# Margin comments on the infinitely staged thermoelectric cooler

**The result commented on.** A cooler takes heat $Q_c$ per unit time from a load at $T_c$ and rejects $Q_h$ at $T_h>T_c$. It consists of infinitely many infinitesimal stages, thermally in series, each run at its optimum coefficient of performance (COP), all with the same value $z>0$ of the product $ZT$. Then

$$\varphi=\frac{1}{(T_h/T_c)^{1/\varepsilon}-1},\qquad \varepsilon=\frac{M-1}{M+1},\qquad M=\sqrt{1+z},$$

and no finite temperature span stops the cooling.

## Comments on the premises

**At "COP".** The COP is $\varphi=Q_c/P$, with $P$ the total electrical power. Energy conservation gives $Q_h=Q_c+P$, hence $Q_h/Q_c=1+1/\varphi$. The heat rejected by one stage is the load of the next, so these ratios multiply:

$$1+\frac1\varphi=\prod_k\left(1+\frac1{\varphi_k}\right).$$

**At "stage".** A stage has p legs with Seebeck coefficient $\alpha>0$ and n legs with $-\alpha$. Both have resistivity $\rho$, thermal conductivity $\kappa$, length $\ell$ and equal total areas, and $Z=\alpha^2/(\rho\kappa)$. The coordinate $x$ runs from cold to hot, and a prime means $d/dx$. A current density of magnitude $j$ flows towards the hot side in the p legs and back in the n legs. Both signs change together in the n legs, so both kinds of leg carry the same heat flux $q$ and receive the same electrical power per volume:

$$q=\alpha Tj-\kappa T',\qquad q'=j(\rho j+\alpha T').$$

The first relation is Peltier transport minus back-conduction. The second is steady energy conservation. With $A$ the area of all legs of a stage, $Q=Aq$.

**At "each run at its optimum".** Every stage has its own current supply and its own area. The ratio of rejected to absorbed heat in a stage contains $j$ but not $A$. The current can therefore be chosen for the best COP, and the area then fitted to the heat that arrives. At fixed temperatures between the stages, the product above is smallest when each of its factors is smallest. The optimum of each stage is then the optimum of the cascade.

## Route one: solve a finite stage, then multiply

**Where the half of the Joule heat comes from.** Let a stage work between $a$ and $b=a+\Delta$, with $\alpha,\rho,\kappa$ uniform and independent of temperature inside it. Then $q'=\alpha jT'-\kappa T''$, and equating this to the power density leaves $\kappa T''=-\rho j^2$. The solution with the two end temperatures, $x=0$ being the cold end of the stage, is

$$T(x)=a+\frac{\Delta\,x}{\ell}+\frac{\rho j^2}{2\kappa}\,x(\ell-x).$$

Its slopes at the ends give

$$q_c=\alpha aj-\frac{\kappa\Delta}{\ell}-\frac{\rho j^2\ell}{2},\qquad q_h=\alpha bj-\frac{\kappa\Delta}{\ell}+\frac{\rho j^2\ell}{2}.$$

**A variable that shortens the optimisation.** Put $y=\alpha j\ell/\kappa$, which is dimensionless, and $T_m=(a+b)/2$. Multiplied by $\ell/\kappa$, the absorbed heat flux becomes $ya-\Delta-y^2/(2Z)$ and the power per area becomes $y\Delta+y^2/Z$. Adding half the power to the absorbed heat removes the Joule term from the numerator:

$$\varphi_k+\frac12=\frac{yT_m-\Delta}{y\Delta+y^2/Z}.$$

The right side is zero at $y=\Delta/T_m$, positive beyond it, and tends to zero as $y\to\infty$. It therefore has a maximum in between. Setting the derivative to zero gives

$$T_my^2-2\Delta y-Z\Delta^2=0,\qquad y=\frac{\Delta}{T_m}\left(1+\sqrt{1+ZT_m}\right),$$

the single positive root.

**The optimum value.** Let the material of each stage satisfy $ZT_m=z$, so that the square root is $M$. At a stationary point a quotient equals the quotient of the derivatives of its numerator and denominator. With $z=(M-1)(M+1)$ this yields

$$\varphi_k+\frac12=\frac{T_m}{\Delta+2y/Z}=\frac{T_m}{\Delta\left[1+2/(M-1)\right]}=\varepsilon\,\frac{T_m}{\Delta}.$$

As $\Delta\to0$ the first term on the right of $\varphi_k=\varepsilon T_m/\Delta-\tfrac12$ grows without bound while the second stays fixed. An infinitesimal stage thus reaches the fraction $\varepsilon$ of the Carnot COP.

**The stage factor.** Write $r=b/a$ and $t=\Delta/(2T_m)=(r-1)/(r+1)=\tanh(\tfrac12\ln r)$. Then

$$1+\frac1{\varphi_k}=\frac{\varepsilon+t}{\varepsilon-t},\qquad \ln\left(1+\frac1{\varphi_k}\right)=2h\left(\tfrac12\ln r\right),\qquad h(x)=\operatorname{artanh}\frac{\tanh x}{\varepsilon}.$$

In $h$ the letter $x$ is a plain variable. The stage cools as long as $t<\varepsilon$, which is the same as $r<(1+\varepsilon)/(1-\varepsilon)=M$.

**How to divide the span.** The derivative

$$h'(x)=\frac{\varepsilon}{\varepsilon^2-(1-\varepsilon^2)\sinh^2x}$$

increases with $x>0$ as long as $\tanh x<\varepsilon$, so $h$ is convex there. By Jensen's inequality, $N$ stages with a fixed total $L=\ln(T_h/T_c)$ have the smallest sum of logarithms when all temperature ratios are equal. The cascade then has

$$\ln\frac{Q_h}{Q_c}=2N\,h\left(\frac{L}{2N}\right).$$

Since $h(0)=0$ and $h$ is strictly convex for $x>0$, $h(x)/x$ increases with $x$. The right side therefore falls as $N$ grows, and the COP rises with every added stage.

**The limit.** As $N\to\infty$ the right side tends to $L\,h'(0)=L/\varepsilon$. Hence $Q_h/Q_c=(T_h/T_c)^{1/\varepsilon}$, and $\varphi=1/(Q_h/Q_c-1)$ is the stated result.

**At "no finite temperature span".** With $N$ stages of equal ratio the condition $r<M$ becomes

$$\frac{T_h}{T_c}<M^N.$$

Because $M>1$, any finite ratio is reached once $N>\ln(T_h/T_c)/\ln M$. In the limit the COP is positive for every $T_c>0$. It tends to zero as $T_c\to0$ at fixed $T_h$.

## Route two: a quantity that cannot fall

This route neither solves for a temperature profile nor differentiates with respect to the current. It starts again from the two local relations for $q$ and $q'$. The coefficients $\alpha,\rho,\kappa$ may now vary with temperature, provided that $\alpha^2T/(\rho\kappa)=z$ at every point.

**The quantity.** Along the whole cascade define

$$F=Q\left(\frac{T_c}{T}\right)^{1/\varepsilon}.$$

At the cold end $F=Q_c$, and at the hot end $F=Q_h(T_c/T_h)^{1/\varepsilon}$. The joints between layers conserve heat and have no temperature drop, so $F$ is continuous across them, even where $j$ and $A$ jump.

**Its slope is a square.** Inside a layer $A$ is constant, and

$$F'=A\left(\frac{T_c}{T}\right)^{1/\varepsilon}\left[\rho j^2+\alpha jT'-\frac{\alpha Tj-\kappa T'}{\varepsilon T}\,T'\right].$$

To see the sign of the bracket where $T'\ne0$, put $w=\alpha Tj/(\kappa T')$. Since $\rho\kappa/\alpha^2=T/z$, the bracket equals

$$\frac{\kappa T'^2}{zT}\left[w^2+zw-\frac z\varepsilon(w-1)\right].$$

With $z=M^2-1$ and $z/\varepsilon=(M+1)^2$, the inner bracket is

$$w^2-2(M+1)w+(M+1)^2=(w-1-M)^2.$$

In terms of the current this reads

$$F'=A\left(\frac{T_c}{T}\right)^{1/\varepsilon}\rho\,(j-j_*)^2\ge0,\qquad j_*=\frac{(1+M)\,\kappa T'}{\alpha T}.$$

Where $T'=0$ the original bracket is $\rho j^2$, in agreement with this form.

**The bound.** $F$ does not fall from the cold end to the hot end, so

$$Q_h\ge Q_c\left(\frac{T_h}{T_c}\right)^{1/\varepsilon}.$$

For $Q_c>0$ this says that $\varphi$ cannot exceed the stated result, whatever the number of layers and whatever their currents.

**The bound is approached.** Divide the span into layers of equal logarithmic width $\delta$, and choose $j$ in each so that $w=1+M$ at its cold face. There $q=\kappa T'(w-1)=M\kappa T'$ with $T'>0$, and $A=Q/q$ fits the area to the load. Inside the layer $j$ is constant, and the two local relations give

$$\frac{d\ln w}{d\ln T}=(1-w)\frac{d\ln(\alpha T)}{d\ln T}+\frac{w^2}{z}+w.$$

For a smooth $\alpha(T)$ this rate is bounded near $w=1+M$, so $w$ departs from $1+M$ by at most a constant times $\delta$. The growth of $F$ follows

$$\frac{d\ln F}{d\ln T}=\frac{(w-1-M)^2}{z(w-1)},$$

so one layer adds a term of order $\delta^3$ to $\ln F$. The $L/\delta$ layers together add a term of order $\delta^2$, which vanishes as $\delta\to0$. The inequality becomes an equality in the limit, and the stated result follows again.

## What each route assumes

**Both routes.** The flow is steady and one-dimensional, and the p and n legs are matched. No heat enters or leaves through the sides. Contacts and joints add neither electrical nor thermal resistance. Each stage has a free area and an independent current, and $z$ has the same value from $T_c$ to $T_h$. Both routes rest on the same local relations for $q$ and $q'$.

**Route one.** The coefficients are uniform and independent of temperature inside each stage, and they change from stage to stage so that $Z$ times the mean stage temperature equals $z$. Each stage runs at its optimum current. In return the route gives the COP and the span limit for any finite number of such stages.

**Route two.** The coefficients may vary inside a layer, but $ZT=z$ must hold at each point. The bound needs no optimum current. The construction that approaches it uses a smooth $\alpha(T)$ and layers whose width tends to zero.

## Comments on a worked case

**The numbers.** Logic is held at 250 K and the heat is rejected at 320 K. The material is hypothetical, with an assumed $ZT$ of 2, so every figure below belongs to this model. Here $M$ is 1.73, $\varepsilon$ is 0.268 and $T_h/T_c$ is 1.28. The heat ratio $Q_h/Q_c$ is 2.51, and the infinitely staged COP is 0.661. A load of 10 W then takes 15.1 W of electrical power, and the heat sink must accept 25.1 W.

**What staging gains.** The finite rows use route one with equal temperature ratios. The last column is the cold temperature, for the same hot side, at which the COP of the cascade falls to zero.

$T_c$ is varied in the plot, with $T_h$ fixed at 320 K and $ZT$ at 2, and the COP of each finite cascade is divided by that of infinitely many stages at the same temperatures. Each curve falls as the cold side gets colder and reaches zero at the limiting temperature of its cascade, below which it is drawn at zero because the cascade no longer cools. Added stages move this limit to lower temperatures, while close to $T_h$ even a single stage comes near the infinitely staged COP.

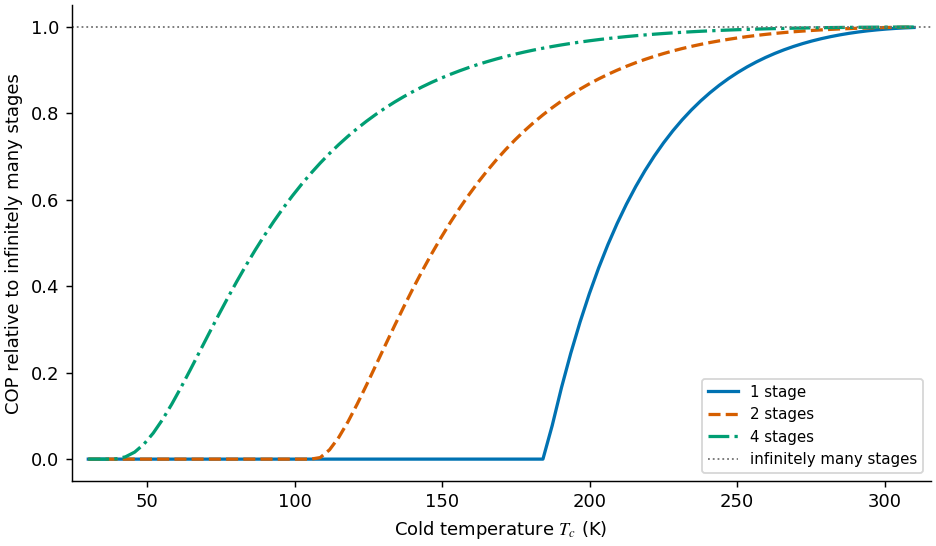

| Stages | COP at the stated temperatures | Limiting cold temperature (K) |
|---|---|---|
| 1 | 0.591 | 185 |
| 2 | 0.644 | 107 |
| 4 | 0.657 | 35.6 |
| infinitely many | 0.661 | 0, as a limit |

**At "fraction of Carnot".** The factor $\varepsilon$ multiplies the Carnot COP of an infinitesimal stage, but not that of the whole cascade. Since $1/\varepsilon>1$, Bernoulli's inequality gives

$$\left(\frac{T_h}{T_c}\right)^{1/\varepsilon}-1>\frac1\varepsilon\left(\frac{T_h}{T_c}-1\right),\qquad\text{so}\qquad \varphi<\varepsilon\,\frac{T_c}{T_h-T_c}.$$

In this case the Carnot COP is 3.57. Multiplying it by $\varepsilon$ would give 0.957 instead of the correct 0.661.

**At "thermally in series".** At the optimum $q=M\kappa T'$, so the leg area is $A=Q/(M\kappa T')$. If $\kappa$ and the temperature gradient are the same at both ends of the stack, the leg area at the hot end is 2.51 times that at the cold end.